# Sharing out a fixed area of warmth

A long metal strip lies on a layer of silica 2 µm thick, with a heat sink beneath. It dissipates 10 mW along its 100 µm length. How wide should it be? The answer depends on what has to be warm, and one conserved quantity helps to compare the choices.

Let $T(x,z)$ be the temperature rise at distance $x$ from the strip's centre line and depth $z$ in the oxide. At each depth, add up the rise across the whole width:

$$A(z)=\int_{-\infty}^{\infty}T(x,z)\,dx .$$

In the steady state, sideways conduction moves heat about within a level, but the total passing down through every level is the same. Per unit length of strip it is $p=100$ W/m. With the conductivity of silica $k=1.4$ W/(m K), Fourier's law summed over $x$ therefore reads $-k\,dA/dz=p$. The area falls linearly with depth and reaches zero at the sink, where $z=t=2$ µm. At the surface,

$$A(0)=\frac{pt}{k}=\frac{100\times 2\times10^{-6}}{1.4}\ \text{K m}\approx 143\ \text{K µm}.$$

The width of the strip does not appear. A designer who changes it cannot alter the area under the surface profile, only its distribution.

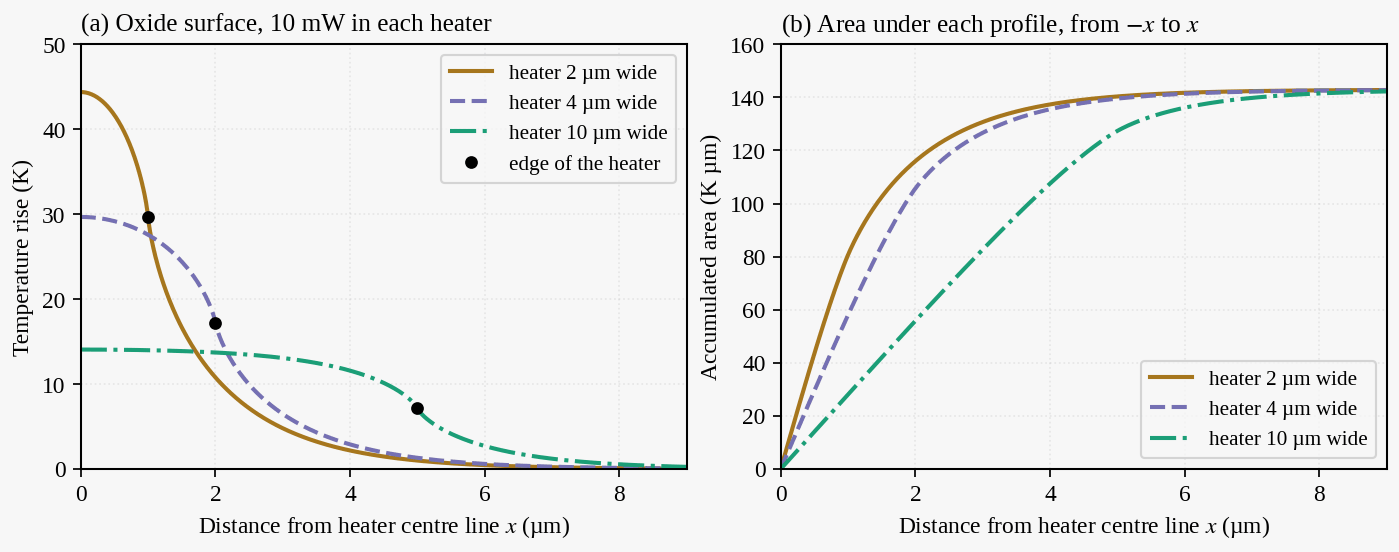

The profiles in panel (a) are calculated for power released uniformly across each strip, an ideal sink, and no heat lost from the top. Panel (b) accumulates the area under each one outward from the centre. The three curves climb at very different rates, yet they end together at the level just derived.

## Warm on average, or warm everywhere?

Suppose the task is to warm a band of the surface, centred under the strip and reaching from $-x$ to $x$. Two reasonable requirements lead to different choices.

**The highest average.** The average rise over the band is the height in panel (b) divided by the band's width, $2x$. Since $2x$ is the same for all three heaters, the highest curve wins. That is the solid one at every distance until the curves merge. For this purpose the 2 µm heater is the best of the three, even for a band much wider than the heater itself.

**The warmest cold spot.** Now require every point of the band to reach some minimum rise. Each profile falls away from the centre, so the coldest points are the band's two edges, and the minimum is the height in panel (a) at $x$. Follow whichever curve is highest as you move outward. The lead changes hands twice, and the two crossings divide the possible bands into three classes:

- If the band's edge lies before the first crossing, choose the 2 µm heater.
- If it lies between the crossings, choose the 4 µm heater.
- If it lies beyond the second, choose the 10 µm heater.

The middle heater thus has a range of its own, and its limits can be read directly from the horizontal axis.

A band reaching 3 µm to each side shows how strongly the two requirements can disagree:

| Heater | Area from panel (b) | Average over 6 µm | Rise at the band's edge |
|---|---|---|---|
| 2 µm wide | 131 K µm | 22 K | 5 K |
| 10 µm wide | 82 K µm | 14 K | 13 K |

The narrow heater gives the band a much higher average, but piles most of the warmth near the middle. The wide heater gives a lower average and holds the edge within about 1 K of it. It achieves this by placing more of its fixed area outside the band: about 61 K µm, against 12 K µm for the narrow one. At equal power, that is the price of an even temperature.

The conserved area also shows which changes would help both requirements at once. More power per unit length raises $pt/k$, and so does a thicker oxide or one that conducts less well. Changing the width only shares out what those three quantities have already fixed.